# From four energies to two orbital sizes: EOM-CCS for a model of magnesium

## 1. The data and the unknowns

Four energies are given for a model magnesium atom with the ground configuration $3s^2$ outside a closed core. They are made up for this exercise. They stand for the rounded output of an equation-of-motion coupled-cluster calculation with single substitutions (EOM-CCS) on a Hartree–Fock reference.

| Process | Symbol | Energy / eV |
|---|---|---|
| $3s^2\,{}^1S\to 3s3p\,{}^1P$ | $\omega_S$ | 4.37 |
| $3s^2\,{}^1S\to 3s3p\,{}^3P$ | $\omega_T$ | 2.10 |
| removing a $3s$ electron | $I$ | 6.88 |
| adding a $3p$ electron | $W$ | 1.25 |

Each entry is the energy of the final state minus that of the ground state. Each is taken to carry an independent error of zero mean and standard deviation $\sigma$ = 0.02 eV, rounding included.

In the model, two valence electrons move in a spherical potential that represents the nucleus and the frozen core. They are confined to four real orbitals, $s$, $p_x$, $p_y$ and $p_z$. Each orbital is a normalised real spherical harmonic times $P_\zeta(r)/r$, with the assumed nodeless form

$$P_\zeta(r)=\frac{(2\zeta)^{7/2}}{\sqrt{6!}}\,r^3e^{-\zeta r},\qquad \int_0^\infty P_\zeta^2\,dr=1. \tag{1}$$

The unknowns are the exponents $\zeta_s$ and $\zeta_p$ and the orbital energies $\varepsilon_s$ and $\varepsilon_p$. The one-electron energies of the two shells are left free, so the orbital energies can be varied independently of the exponents. The problem is to find all four parameters and their uncertainties. At each **Predict**, write down an answer before reading on.

The Hamiltonian $H$ is nonrelativistic and spin-free, and the nucleus is fixed. Formulas are in atomic units, with energies in hartree and lengths in bohr ($a_0$). Two-electron integrals over real spatial orbitals are written

$$(mn|kl)=\iint \frac{\phi_m(1)\phi_n(1)\,\phi_k(2)\phi_l(2)}{r_{12}}\,d^3r_1\,d^3r_2 .$$

## 2. The ground state at the CCS level

Sections 2 to 4 hold for any closed-shell restricted Hartree–Fock determinant $|0\rangle$ with real orbitals. Let $i,j$ label occupied orbitals and $a,b$ virtual ones. The orbitals are canonical, which means that the Fock matrix built from the one-electron matrix $h$ is diagonal:

$$f_{mn}=h_{mn}+\sum_{j}\big[2(mn|jj)-(mj|jn)\big]=\varepsilon_m\delta_{mn}.$$

A single substitution that preserves the spin $\eta=\alpha$ or $\beta$ is $\tau_{ia}^\eta=c_{a\eta}^\dagger c_{i\eta}$. Abbreviate the labels by $\mu$ or $\nu$, and put $|\mu\rangle=\tau_\mu|0\rangle$. The operators $\tau_\mu$ commute with one another, because each empties an occupied spin orbital and fills a virtual one.

The CCS state is $e^{T_1}|0\rangle$ with $T_1=\sum_\mu t_\mu\tau_\mu$. With $\bar H=e^{-T_1}He^{T_1}$, its energy and amplitude equations are

$$E=\langle0|\bar H|0\rangle,\qquad \Omega_\mu(t)=\langle\mu|\bar H|0\rangle=0. \tag{2}$$

> **Predict.** The amplitude equations are nonlinear. Can you name a solution without iterating?

Try $t=0$. Then $\bar H=H$, and $\Omega_\mu=\langle\mu|H|0\rangle=f_{ai}$. This element vanishes for Hartree–Fock orbitals, which is Brillouin's theorem. Hence $T_1=0$ solves Eq. (2), and we take this root as the ground state. Its energy is $E=E_{\rm HF}$.

## 3. From the Jacobian to CIS

EOM-CCS finds excitation energies as eigenvalues of $\bar H-E$ in the space spanned by $|0\rangle$ and the singles $|\mu\rangle$. By Eq. (2), the column of this matrix that belongs to $|0\rangle$ is zero. The eigenvalues are therefore zero, for the ground state, and those of the singles block.

> **Predict.** How is the singles block related to the Jacobian $A_{\mu\nu}=\partial\Omega_\mu/\partial t_\nu$ of the amplitude equations?

Since $\tau_\nu$ commutes with $T_1$, differentiation gives $\partial\bar H/\partial t_\nu=[\bar H,\tau_\nu]$. Thus

$$A_{\mu\nu}=\langle\mu|\bar H|\nu\rangle-\langle\mu|\tau_\nu\bar H|0\rangle .$$

The adjoint $\tau_\nu^\dagger$ undoes the substitution $\nu$ and annihilates any other single, so $\langle\mu|\tau_\nu=\delta_{\mu\nu}\langle0|$. The second term is then $E\delta_{\mu\nu}$, and the Jacobian equals the singles block. At $T_1=0$ it becomes

$$A_{\mu\nu}=\langle\mu|H|\nu\rangle-E_{\rm HF}\,\delta_{\mu\nu}. \tag{3}$$

This is the matrix of configuration interaction with singles (CIS), measured from the Hartree–Fock energy. Brillouin's theorem also gives $\langle0|H|\nu\rangle=0$, so the excited states contain no admixture of the reference. **On a Hartree–Fock reference, EOM-CCS and CIS have the same excitation energies and the same states.** The matrix (3) is real and symmetric, so its left and right eigenvectors can be chosen equal.

## 4. Separating the spins

The Slater–Condon rules give the elements of Eq. (3) for two substitutions of the same spin and of opposite spin:

$$A^{\alpha\alpha}_{ia,jb}=A^{\beta\beta}_{ia,jb}=(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab}+(ia|jb)-(ij|ab),$$

$$A^{\alpha\beta}_{ia,jb}=A^{\beta\alpha}_{ia,jb}=(ia|jb).$$

The integral $(ij|ab)$ is absent from the second line because it would pair orbitals of opposite spin at the same electron coordinate.

> **Predict.** Form the sum and the difference of the $\alpha$ and $\beta$ substitutions. Which of the two keeps the integral $(ia|jb)$, and with what factor?

The sum $\tau_{ia}^\alpha+\tau_{ia}^\beta$ commutes with the total spin, so it turns the singlet reference into a singlet. The difference $\tau_{ia}^\alpha-\tau_{ia}^\beta$ is the zero component of a spin vector, so it produces the $M_S=0$ member of a triplet. In the normalised combinations $(\tau_{ia}^\alpha\pm\tau_{ia}^\beta)|0\rangle/\sqrt2$ the matrix splits into the blocks $A^{\alpha\alpha}\pm A^{\alpha\beta}$:

$$A^{S}_{ia,jb}=(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab}+2(ia|jb)-(ij|ab), \tag{4}$$

$$A^{T}_{ia,jb}=(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab}-(ij|ab). \tag{5}$$

The singlet has the integral twice, and in the triplet it cancels. If both states consist of the same single configuration $i\to a$, their energies are diagonal elements, and their splitting is $2(ia|ia)$. This integral is the Coulomb self-energy of the nonzero distribution $\phi_i\phi_a$. It is therefore positive, and the triplet lies below the singlet.

## 5. The first inversion: energies to integrals

In the four-orbital model, parity makes the Fock element between $s$ and each $p$ orbital vanish. The determinant $s^2$ thus satisfies the Hartree–Fock condition for any pair of exponents. There are three substitutions, $s\to p_x$, $s\to p_y$ and $s\to p_z$.

> **Predict.** Do these three substitutions mix?

They do not. An integral $(ss|p_xp_y)$ or $(sp_x|sp_y)$ changes sign under the reflection $x\to-x$ and must vanish, and the same holds for the other pairs. Rotational symmetry makes the three diagonal elements equal. Each spin block is a multiple of the unit matrix and describes one $P$ term. With $J=(ss|p_zp_z)$ and $K=(sp_z|sp_z)$, Eqs. (4) and (5) give

$$\omega_S=\varepsilon_p-\varepsilon_s-J+2\cdot K,\qquad \omega_T=\varepsilon_p-\varepsilon_s-J. \tag{6}$$

> **Predict.** Which of $K$, $J$ and the orbital gap can be found from the two excitation energies alone?

The splitting fixes $K$. Adding the same amount to the gap and to $J$ leaves both excitation energies unchanged, so these two cannot be separated without further data.

The other two entries supply what is missing. At this level, ionised and attached states are found by diagonalising $\bar H-E$ among determinants with one electron removed or one added. Because $\bar H=H$, Koopmans' theorem applies and gives $I=-\varepsilon_s$ and $W=\varepsilon_p$. Solving Eq. (6) then yields

$$K=\frac{\omega_S-\omega_T}{2},\qquad J=I+W-\omega_T. \tag{7}$$

The data give $K$ = 1.135 eV and $J$ = 6.03 eV, with an orbital gap of 8.13 eV.

## 6. The integrals as functions of the exponents

Expand $1/r_{12}$ in multipoles, with $r_<$ and $r_>$ the smaller and the larger of the two radii. In $J$ the $s$ density is spherical and selects the monopole. In $K$ the angular product is $Y_{10}/\sqrt{4\pi}$, which selects the dipole with the weight $(4\pi/3)/(4\pi)=1/3$. Writing $P_s$ and $P_p$ for the two radial functions,

$$J=\iint\frac{P_s^2(r_1)P_p^2(r_2)}{r_>}\,dr_1dr_2,$$

$$K=\frac13\iint P_s(r_1)P_p(r_1)\,\frac{r_<}{r_>^2}\,P_s(r_2)P_p(r_2)\,dr_1dr_2 .$$

Introduce a mean exponent $z$ and a mismatch $u$, with $-1<u<1$, by

$$\zeta_s=z(1+u),\qquad \zeta_p=z(1-u). \tag{8}$$

> **Predict.** How do $J$ and $K$ change if $z$ is doubled? How do they change if $u$ is replaced by $-u$?

Doubling $z$ halves all lengths and doubles both integrals. Reversing $u$ exchanges the two radial functions and leaves both integrals unchanged. Each integral is therefore $z$ times an even function of $u$.

To evaluate $J$, substitute $2\zeta_sr_1=xy$ and $2\zeta_pr_2=x(1-y)$, with $x>0$ and $0<y<1$. Then

$$P_s^2P_p^2\,dr_1dr_2=\frac{x^{13}e^{-x}\,y^6(1-y)^6}{(6!)^2}\,dx\,dy .$$

The radius $r_2$ is the larger one for $y<y_0=(1+u)/2$. On either side of $y_0$ the factor $1/r_>$ is proportional to $1/x$, so the $x$ integral gives $12!$. With $C=12!/(6!)^2$, we obtain $J=z\,g(u)$, where

$$g(u)=2C\left[(1-u)\int_0^{y_0}y^6(1-y)^5dy+(1+u)\int_{y_0}^1y^5(1-y)^6dy\right].$$

This form shows that $g(1)=0$. In the first derivative, the two terms from the moving limit cancel. The second derivative is

$$g''(u)=-C\,y_0^5(1-y_0)^5=-\gamma\,(1-u^2)^5,\qquad \gamma=C/2^{10}. \tag{9}$$

Since $g$ is even, $g'(0)=0$, and two integrations give

$$g(u)=g_0-\gamma\left(\frac{u^2}{2}-\frac{5u^4}{12}+\frac{u^6}{3}-\frac{5u^8}{28}+\frac{u^{10}}{18}-\frac{u^{12}}{132}\right), \tag{10}$$

where $g_0=4C\int_0^{1/2}y^6(1-y)^5dy$.

For $K$, Eq. (1) gives $P_sP_p=(1-u^2)^{7/2}P_z^2$, where $P_z$ has the mean exponent. Use the same substitution with both exponents equal to $z$. For $y<1/2$ the kernel is $r_</r_>^2=2zy/[x(1-y)^2]$, and the region $y>1/2$ contributes equally. Hence

$$K=\kappa z(1-u^2)^7,\qquad \kappa=\frac{4C}{3}\int_0^{1/2}y^7(1-y)^4dy. \tag{11}$$

The three constants are $g_0$ = 0.25814, $\gamma$ = 0.90234 and $\kappa$ = 0.060308.

## 7. The second inversion: integrals to exponents

The scale $z$ cancels from the ratio of the integrals:

$$\frac KJ=q(u)=\frac{\kappa(1-u^2)^7}{g(u)}. \tag{12}$$

> **Predict.** Can every positive ratio be fitted? If a fit exists, is it unique?

Define the logarithmic derivatives

$$\lambda_J=\frac{g'(u)}{g(u)},\qquad \lambda_K=-\frac{14u}{1-u^2},\qquad D=\frac{d\ln q}{du}=\lambda_K-\lambda_J .$$

For $0<u<1$, Eq. (9) gives $-g'\le\gamma u$. It also shows that $g$ is concave, so $g$ lies above its chord: $g\ge g_0(1-u)\ge g_0(1-u^2)/2$. Together these bounds give

$$D\le-\left(14-\frac{2\gamma}{g_0}\right)\frac{u}{1-u^2}.$$

Here $2\gamma/g_0$ = 6.99 is smaller than 14, so $q$ decreases strictly. The chord bound also gives $q\le2\kappa(1-u^2)^6/g_0$, which tends to zero as $u\to1$.

Data with positive $J$ and $K$ can therefore be fitted if and only if $K/J$ does not exceed $q(0)=\kappa/g_0$ = 0.2336. An admissible ratio fixes $|u|$ uniquely. The sign of $u$ remains open, because exchanging the exponents at fixed orbital energies changes none of the four data. We select a branch by assuming that the $p$ orbital is the more extended one, so that $u>0$.

The data give $K/J$ = 0.1882, which is admissible. Solving Eq. (12) by bisection gives $u$ = 0.200. With $J$ converted to hartree, $z=J/g(u)$ = 0.921 $a_0^{-1}$. Equation (8) then gives $\zeta_s$ = 1.105 $a_0^{-1}$ and $\zeta_p$ = 0.737 $a_0^{-1}$.

Solving Eq. (12) amounts to finding where the curve $q(u)$, which does not depend on the scale $z$, meets the horizontal line $K/J$ = 0.1882 given by the data. The plot shows two crossings, the chosen root $u$ = 0.200 and its mirror image with the exponents exchanged. A larger ratio would draw them together until they merge at the maximum $q(0)$ = 0.2336, above which no fit exists.

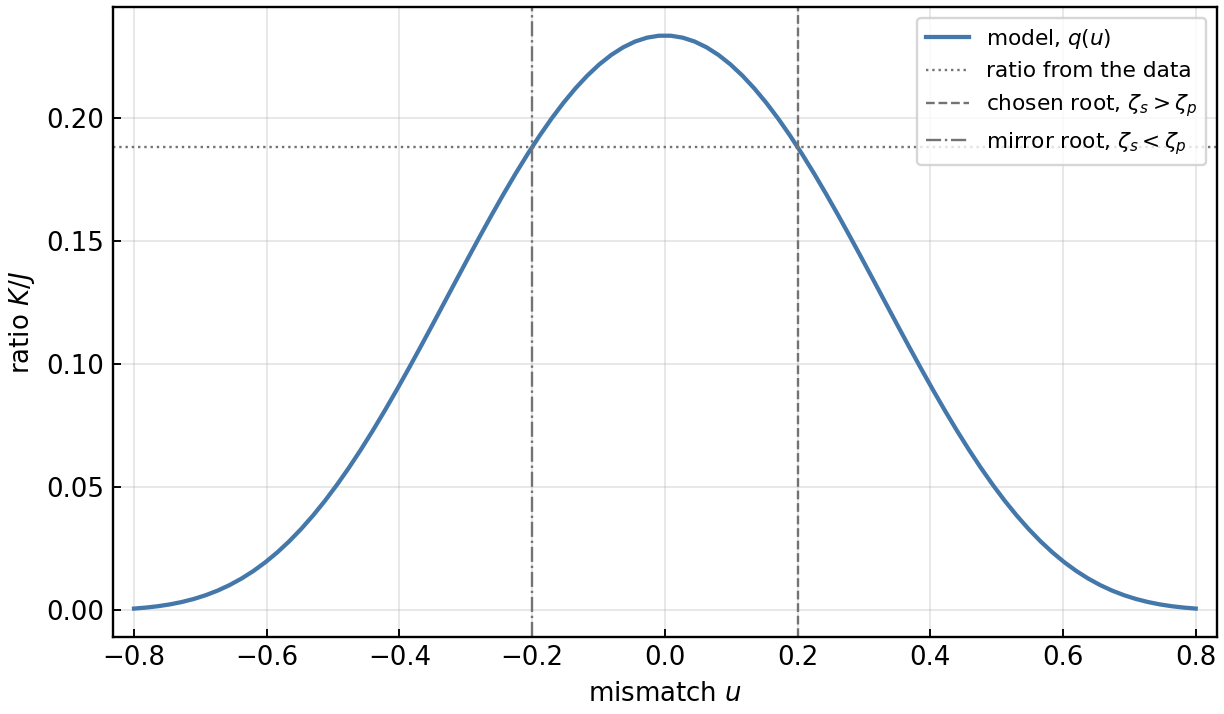

## 8. How the errors carry through

> **Predict.** The four data have independent errors. Are the errors of $J$ and $K$ independent too?

They are not, because $\omega_T$ enters both with a minus sign. From Eq. (7),

$$\delta K=\tfrac12(\delta\omega_S-\delta\omega_T),\qquad \delta J=\delta I+\delta W-\delta\omega_T .$$

Squaring or multiplying these expressions and averaging gives

$$\operatorname{Var}K=\frac{\sigma^2}{2},\qquad \operatorname{Var}J=3\sigma^2,\qquad \operatorname{Cov}(J,K)=\frac{\sigma^2}{2}. \tag{13}$$

The standard deviations are 0.014 eV for $K$ and 0.035 eV for $J$.

The second inversion is nonlinear, and we treat it to first order in the errors. Taking logarithmic differentials of $J=zg(u)$ and of Eq. (11),

$$\frac{\delta J}{J}=\frac{\delta z}{z}+\lambda_J\,\delta u,\qquad \frac{\delta K}{K}=\frac{\delta z}{z}+\lambda_K\,\delta u .$$

Subtraction removes the scale, and Eq. (13) supplies the variance:

$$\delta u=\frac1D\left(\frac{\delta K}{K}-\frac{\delta J}{J}\right),\qquad \sigma_u=\frac{\sigma}{|D|}\sqrt{\frac{1}{2}\frac{1}{K^2}+\frac{3}{J^2}-\frac{1}{JK}}\,. \tag{14}$$

At the solution, $\lambda_J$ = −0.703 and $D$ = −2.22, so $\sigma_u$ = 0.0051.

> **Predict.** Would $u$ be better or worse determined if the two orbitals had nearly the same size?

It would be worse. Near $u=0$ we have $D\simeq-(14-\gamma/g_0)\,u$, so the first-order error grows as $1/u$. At the maximum of $q$, the ratio does not respond to the mismatch in first order. Linearisation thus requires $\sigma_u$ to be small compared with $u$. For these data $\sigma_u/u$ = 0.026.

Next, Eq. (8) gives $\delta\zeta_s/\zeta_s=\delta z/z+\delta u/(1+u)$ and $\delta\zeta_p/\zeta_p=\delta z/z-\delta u/(1-u)$. Insert $\delta z/z=\delta J/J-\lambda_J\delta u$ and Eq. (14). For either exponent the result has the form

$$\frac{\delta\zeta}{\zeta}=(1-w)\frac{\delta J}{J}+w\,\frac{\delta K}{K}, \tag{15}$$

with the weights

$$w_s=\frac1D\left(\frac{1}{1+u}-\lambda_J\right),\qquad w_p=\frac1D\left(-\frac{1}{1-u}-\lambda_J\right).$$

Their values are $w_s$ = −0.693 and $w_p$ = 0.247.

> **Predict.** Raise $\omega_S$ slightly and keep the other data fixed. Do the exponents move together or apart?

The change raises $K$ at fixed $J$. Since $q$ decreases with $u$, the mismatch shrinks. Combining Eqs. (7) and (15) gives all the sensitivities, in $a_0^{-1}$ per eV:

| Datum | Derivative of $\zeta$ | For $\zeta_s$ | For $\zeta_p$ |
|---|---|---|---|
| $\omega_S$ | $\tfrac{1}{2}\zeta w/K$ | -0.337 | 0.080 |
| $\omega_T$ | $-\zeta\,[\tfrac{1}{2}w/K+(1-w)/J]$ | 0.027 | -0.172 |
| $I$ or $W$ | $\zeta(1-w)/J$ | 0.310 | 0.092 |

The first row shows that $\zeta_s$ falls and $\zeta_p$ rises, so the exponents move together. In the second row the two terms for $\zeta_s$ have opposite signs, because $w_s$ is negative. As a result, $\zeta_s$ is less than a fifth as sensitive to the triplet energy as to the singlet energy.

Averaging the square of Eq. (15) with Eq. (13) gives

$$\left(\frac{\sigma_\zeta}{\zeta}\right)^2=\sigma^2\left[\frac{3(1-w)^2}{J^2}+\frac{1}{2}\frac{w^2}{K^2}+\frac{w(1-w)}{JK}\right]. \tag{16}$$

The relative errors are 1.0% for $\zeta_s$ and 0.62% for $\zeta_p$. The last term in the bracket comes from the covariance. Dropping it would give 1.3% and 0.53%, which overstates the first error and understates the second.

## 9. An error shared by two data

Suppose that both excitation energies are raised by the same offset, assumed to be $d$ = 0.10 eV, while $I$ and $W$ stay fixed.

> **Predict.** Does the offset change $K$? Would a poor fit reveal it?

The offset cancels from the splitting, so $K$ is unchanged, whereas $\delta J=-d$. Equation (15) gives

$$\frac{\delta\zeta}{\zeta}=-(1-w)\frac dJ .$$

This lowers $\zeta_s$ by 2.8% and $\zeta_p$ by 1.2%. Both shifts exceed the standard deviations from Eq. (16). The shifted ratio $K/(J-d)$ = 0.1914 is still admissible, so the four parameters again reproduce all four data. The fit leaves no residual from which the offset could be detected.

## 10. The inferred model

Equation (1) gives the mean radius $\langle r\rangle=7/(2\zeta)$, which to first order has the same relative error as $\zeta$. With uncertainties of one standard deviation, the solution is:

| Orbital | $\varepsilon$ / eV | $\zeta$ / $a_0^{-1}$ | $\langle r\rangle$ / $a_0$ |
|---|---|---|---|
| $3s$ | -6.88 ± 0.02 | 1.105 ± 0.011 | 3.167 ± 0.032 |
| $3p$ | 1.25 ± 0.02 | 0.737 ± 0.005 | 4.752 ± 0.030 |

These values belong to the model. They rest on a spin-free Hamiltonian, the root $T_1=0$ on a closed-shell Hartree–Fock reference, the four-orbital space, the radial form (1) and the branch $\zeta_s>\zeta_p$. The uncertainties rest on independent data errors of equal size, propagated to first order.